# How a melt temperature oscillation becomes a growth-rate oscillation

Dear colleague,

A temperature oscillation at the outer edge of the conductive melt layer reaches the interface as an oscillating heat flux, and that flux changes the freezing rate. For an edge amplitude $\theta$, a layer thickness $\delta$ and an angular frequency $\omega$, the growth-rate amplitude is

$$
v_0=\frac{k\,\theta}{\rho_s L}\left|\frac{q}{\sinh(q\delta)}\right|,\qquad q=\sqrt{\frac{i\omega}{\alpha}} .
$$

Here $k$ and $\alpha$ are the thermal conductivity and diffusivity of the melt, $\rho_s$ is the density of the crystal, and $L$ is the latent heat per unit mass. I derive this below, put it into real functions, find its phase, and then calculate what two of its neglected effects would change.

## Premises and conventions

Let $z$ be the coordinate normal to a flat interface, pointing into the melt. The crystal is withdrawn towards negative $z$ at the constant speed $V$, so that the mean interface stays at $z=0$. The instantaneous interface is at $z=\zeta(t)$, with crystal below it and melt above it. The growth rate, measured relative to the crystal, is therefore

$$
V+v(t),\qquad v=\frac{d\zeta}{dt}.
$$

The derivation uses these premises:

1. Heat moves by one-dimensional conduction, with constant properties in each phase. Transport of heat by the motion of material is left out of both heat equations.
2. The interface is at the fixed melting temperature $T_m$.
3. The layer edge is at fixed $z=\delta$. Its temperature is its mean plus $\theta\cos\omega t$, with $\theta>0$ and $\omega>0$. Thus $\theta$ is half the peak-to-peak excursion.
4. The displacement $\zeta$ is neglected in the temperature conditions, which are applied at $z=0$. Its rate of change $v$ is kept in the heat balance.
5. The change of heat flux in the crystal is neglected.
6. The response is periodic, and terms of second order in $\theta$ are dropped.

Complex amplitudes carry a hat, and a physical quantity is the real part of its amplitude times $e^{i\omega t}$. The square root in $q$ is the one with positive real part:

$$
q=(1+i)\sqrt{\frac{\omega}{2\alpha}} .
$$

## Heat balance at the interface

During a time $dt$, a mass $\rho_s(V+v)\,dt$ freezes on each unit of area and releases $L$ per unit mass. The melt delivers the heat $k\,(\partial T/\partial z)\,dt$ to the interface, because a temperature that rises with $z$ drives heat towards negative $z$. The crystal removes $k_s\,(\partial T_s/\partial z)\,dt$, where $k_s$ is its conductivity. The heat removed equals the heat delivered plus the heat released, so

$$
\rho_s L\,(V+v)=k_s\frac{\partial T_s}{\partial z}-k\frac{\partial T}{\partial z}.
$$

Let $G$ and $G_s$ be the mean gradients at the interface in melt and crystal. The mean part of the balance is

$$
\rho_s L V=k_sG_s-kG .
$$

Subtract this from the full balance. With the crystal flux unchanged, the oscillating part is

$$
\rho_s L\,v=-k\left.\frac{\partial T'}{\partial z}\right|_{z=0},
$$

where $T'$ is the deviation of the melt temperature from its mean. The minus sign says that extra heat from the melt slows freezing. What remains is to find the gradient of $T'$ at the interface.

## Temperature oscillation in the layer

The deviation obeys the heat equation

$$
\frac{\partial T'}{\partial t}=\alpha\frac{\partial^2T'}{\partial z^2}.
$$

Insert $T'=\mathrm{Re}\,[\hat T(z)e^{i\omega t}]$. The time derivative becomes a factor $i\omega$, and division by $\alpha$ gives

$$
\frac{d^2\hat T}{dz^2}=q^2\hat T .
$$

Its general solution is $A\sinh(qz)+B\cosh(qz)$. The interface stays at $T_m$ and its displacement is neglected, so $\hat T(0)=0$ and hence $B=0$. At the edge, $\hat T(\delta)=\theta$ gives $A=\theta/\sinh(q\delta)$. Therefore

$$
\hat T(z)=\theta\,\frac{\sinh(qz)}{\sinh(q\delta)} .
$$

The denominator is nonzero, as its modulus below will show, so the two boundary conditions fix the solution uniquely. Differentiate and set $z=0$, where $\cosh(qz)=1$:

$$
\left.\frac{d\hat T}{dz}\right|_{0}=\frac{q\,\theta}{\sinh(q\delta)} .
$$

The oscillating heat balance now gives

$$
\hat v_0=-\frac{k\,\theta}{\rho_sL}\,\frac{q}{\sinh(q\delta)} ,
$$

and its modulus is the amplitude stated at the start.

The heat budget of the layer gives a consistency check. The gradient at the edge is $\theta q\coth(q\delta)$. The difference between edge and interface gradients must supply the heat stored in the layer:

$$
\left.\frac{d\hat T}{dz}\right|_{\delta}-\left.\frac{d\hat T}{dz}\right|_{0}
=q^2\int_0^\delta\hat T\,dz
=\theta q\,\frac{\cosh(q\delta)-1}{\sinh(q\delta)} .
$$

Subtracting this from the edge gradient returns $\theta q/\sinh(q\delta)$. The interface therefore receives the edge flux minus the part that heats and cools the layer.

## The amplitude in real functions

Define the dimensionless thickness

$$
a=\delta\sqrt{\frac{\omega}{2\alpha}},\qquad q\delta=(1+i)a .
$$

The addition formula for the hyperbolic sine gives

$$
\sinh(a+ia)=\sinh a\cos a+i\cosh a\sin a .
$$

Take the squared modulus and use $\cosh^2a=1+\sinh^2a$:

$$
|\sinh(q\delta)|^2=\sinh^2a\cos^2a+(1+\sinh^2a)\sin^2a=\sinh^2a+\sin^2a .
$$

This is positive for $a>0$, which settles the uniqueness left open above. Since $|q\delta|=\sqrt2\,a$, the amplitude becomes

$$
v_0=\frac{k\theta}{\rho_sL\delta}\,S(a),\qquad
S(a)=\frac{\sqrt2\,a}{\sqrt{\sinh^2a+\sin^2a}} .
$$

The prefactor is the response to the linear profile $\theta z/\delta$. The factor $S$ contains the effect of heat storage in the layer.

To see how $S$ varies, use $\sinh^2a+\sin^2a=(\cosh2a-\cos2a)/2$ and put $x=2a$. The power series of the two cosines then give

$$
\frac1{S^2}=\frac{\cosh x-\cos x}{x^2}
=2\sum_{n=0}^{\infty}\frac{x^{4n}}{(4n+2)!}.
$$

The first term equals 1 and every later term is positive and increasing in $x$. Hence $S$ starts at 1 and falls steadily as $a$ grows. Three consequences follow:

- The amplitude is below $k\theta/(\rho_sL\delta)$ at every positive frequency.
- At fixed $\theta$ and $\delta$, a faster oscillation produces a smaller growth-rate amplitude.
- At fixed $\theta$ and $\omega$, a thicker layer produces a smaller amplitude, because both $1/\delta$ and $S$ decrease.

For small $a$, the first two terms of the series give $1/S^2=1+2a^4/45+\ldots$, and therefore

$$
S(a)=1-\frac{a^4}{45}+\ldots
$$

For large $a$, the denominator of $S$ approaches $e^a/2$. Thus $S\to2\sqrt2\,a\,e^{-a}$ and

$$
v_0\to\frac{2k\theta}{\rho_sL}\sqrt{\frac{\omega}{\alpha}}\;e^{-\delta\sqrt{\omega/(2\alpha)}} .
$$

In this limit the exponential makes the layer a low-pass filter between your edge thermometer and the crystal.

## When the growth rate responds

The phase tells you how to align a temperature record with a growth-rate record. The phase of $q$ is $\pi/4$. For $0<a<\pi/2$, both parts of $\sinh(a+ia)$ are positive, so its phase is $\arctan(\tan a/\tanh a)$. The ratio $q/\sinh(q\delta)$ therefore has phase $-\varphi$, with

$$
\varphi=\arctan\!\left(\frac{\tan a}{\tanh a}\right)-\frac{\pi}{4} .
$$

Because $\tan a>a>\tanh a$ in this range, $\varphi$ is positive. The growth-rate oscillation is

$$
v(t)=-v_0\cos(\omega t-\varphi).
$$

Growth is slowest at a time $\varphi/\omega$ after the edge is hottest. For small $a$, the expansion $q\delta/\sinh(q\delta)=1-(q\delta)^2/6+\ldots$ gives $\varphi\simeq\omega\delta^2/(6\alpha)$. The delay then tends to $\delta^2/(6\alpha)$, which does not depend on frequency.

## What two of the neglected effects change

Premises 4 and 5 can be tested by restoring both effects to first order. For this test, let the mean profiles be linear, $T_m+Gz$ in the melt and $T_m+G_sz$ in the crystal. Let the crystal be long enough for its temperature oscillation to vanish far from the interface, and let $\alpha_s$ be its diffusivity.

The interface at $\zeta$ must still be at $T_m$. To first order this requires

$$
\hat T(0)=-G\hat\zeta,\qquad \hat T_s(0)=-G_s\hat\zeta .
$$

With $\hat T(\delta)=\theta$ as before, the melt solution is

$$
\hat T(z)=\frac{\theta\sinh(qz)-G\hat\zeta\sinh[q(\delta-z)]}{\sinh(q\delta)} .
$$

Its gradient at $z=0$ is

$$
\left.\frac{d\hat T}{dz}\right|_0=\frac{q\theta}{\sinh(q\delta)}+G\hat\zeta\,q\coth(q\delta).
$$

In the crystal, the solution that decays towards negative $z$ is $\hat T_s=-G_s\hat\zeta e^{q_sz}$, with $q_s=\sqrt{i\omega/\alpha_s}$. Its gradient at the interface is $-G_sq_s\hat\zeta$.

Since the mean gradients are uniform, displacement adds no further first-order term to the fluxes. With $\hat v=i\omega\hat\zeta$, the heat balance reads

$$
i\omega\rho_sL\hat\zeta=-k_sG_sq_s\hat\zeta-\frac{kq\theta}{\sinh(q\delta)}-kGq\coth(q\delta)\,\hat\zeta .
$$

Collect the terms in $\hat\zeta$ and multiply by $i\omega$:

$$
\hat v=\frac{\hat v_0}{1+\varepsilon},\qquad
\varepsilon=\frac{kG\,q\coth(q\delta)+k_sG_s\,q_s}{i\omega\rho_sL}.
$$

The original result therefore requires $|\varepsilon|\ll1$. The mean balance supplies $k_sG_s=kG+\rho_sLV$, so the crystal conductivity need not be known separately.

This condition also limits the approach to zero frequency. There $q\coth(q\delta)$ tends to $1/\delta$, and the melt term in $\varepsilon$ grows as $1/\omega$ when $G>0$. The low-frequency form $k\theta/(\rho_sL\delta)$ thus applies where $a$ is small while $|\varepsilon|$ is still small.

## Illustration: a model germanium melt

Take an edge amplitude of 0.5 K at 0.2 Hz. The material and growth parameters below are assumed round values for a model of germanium growth, and the results belong to that model.

| Assumed parameter | Value |
|---|---|
| Melt conductivity $k$ | 40 W/(m K) |
| Melt diffusivity $\alpha$ | 20 mm²/s |
| Layer thickness $\delta$ | 5 mm |
| Crystal density $\rho_s$ | 5500 kg/m³ |
| Latent heat $L$ | 5 × 10⁵ J/kg |
| Crystal diffusivity $\alpha_s$ | 8 mm²/s |
| Mean melt gradient $G$ | 2 K/mm |
| Mean growth rate $V$ | 10 µm/s |

The angular frequency is $\omega=2\pi f$, or 1.26 s⁻¹. The dimensionless thickness is $a=$ 0.886, and the storage factor is $S=$ 0.987. The linear-profile response $k\theta/(\rho_sL\delta)$ is 1.45 µm/s. Multiplication by $S$ gives

**$v_0=$ 1.43 µm/s.**

This is 14.3 percent of the mean growth rate. Since $v_0<V$, the growth rate stays positive throughout the cycle and the crystal does not melt back. Its minimum follows the temperature maximum at the edge by 0.207 s, a phase lag of 14.9 degrees.

The oscillation averages to zero over a period, so the crystal gains the length $V/f$ in each cycle. The growth-rate pattern therefore repeats every 50 µm along the crystal.

The displacement amplitude $v_0/\omega$ is 1.14 µm. For these two neglected effects, the model gives $|\varepsilon|=$ 0.0176. Restoring them changes the amplitude from 1.435 to 1.419 µm/s, a reduction of 1.1 percent. Within this model, the fixed-interface formula thus gives the growth-rate amplitude to that accuracy with respect to interface displacement and crystal heat flux.

The fixed-interface amplitude $v_0$ is compared here with the amplitude $|\hat v|$ that includes both restored effects, over a range of frequencies at $\theta=$ 0.5 K and with the parameters of the table. Towards low frequency $v_0$ levels off, while the amplitude with both effects falls away from it. Towards high frequency the two curves merge and drop together as heat storage in the layer damps the oscillation.

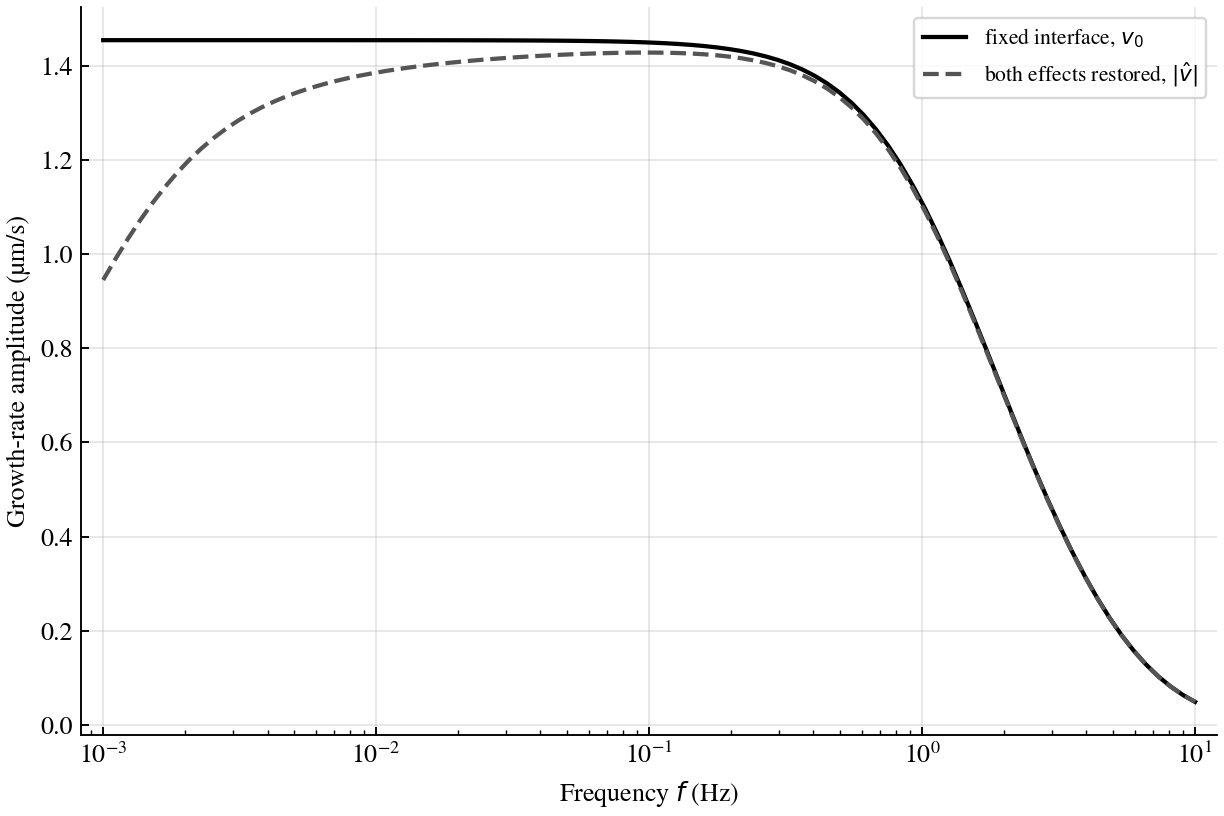

